# Setting an opposing bias for a small ion flux

A 20 nm silica-like film at 200 °C must pass $2\times10^4$ copper ions cm⁻² s⁻¹, within 10%. The source holds the entrance concentration fixed, and the exit removes every arriving ion. Diffusion therefore keeps the flux $J$ positive even when the bias $V$ opposes it. Each trial takes many hours to settle, so few are affordable. Choose the bias and a rule for correcting it towards the required flux $J^*$.

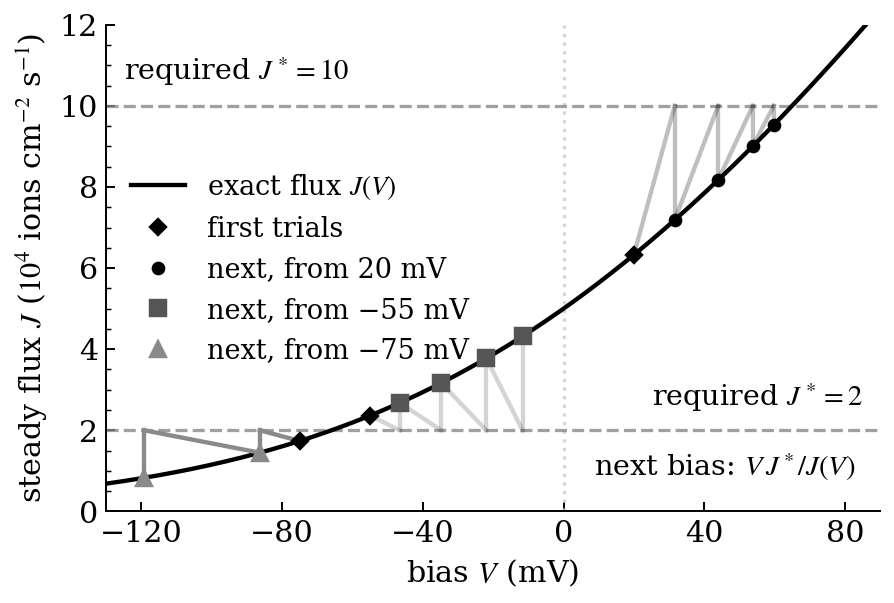

**Choose the rule.** Follow the squares and triangles away from the two diamonds at negative bias. The printed rule, $VJ^*/J$, drives both sequences away from the lower dashed line. Under opposing bias, too much flux calls for a larger $|V|$, but this rule makes $|V|$ smaller.

Build a rule from the curve instead. Ions must climb the opposing bias, so equal steps in $V$ cut the flux by roughly equal factors. The two diamonds, at 2.36 and 1.74 in the axis unit, give a fall by a factor e every $20/\ln(2.36/1.74)\approx65$ mV. Hence

$$V_{\rm next}=V-(65\ \mathrm{mV})\,\ln\frac{J}{J^*}.$$

From −55 mV the next bias is $-55-65\ln(2.36/2)\approx-66$ mV. From −75 mV, one correction brings you to the same place from the other side. The rule also reaches further: between −75 mV and the triangle near −119 mV, the fall by e takes about 60 mV, almost the same.

**Find the margin.** The line through the two diamonds rises by about 0.03 flux units per millivolt. The permitted error is 0.2 units, which allows $0.2/0.03\approx7$ mV; specify 6 mV to allow for the curvature.

**Choice:** −66 mV, held within ±6 mV, with the logarithmic rule for corrections.

These values belong to a uniform-field model with a rough diffusion coefficient and an assumed source concentration. It omits the ions' attraction to the electrodes, which can raise the flux two- to threefold near 0.1 V. In a real film, treat −66 mV as the first trial. If it gives 2.3 times the required flux, the rule sends you to about −120 mV; find the margin again there from the measured slope.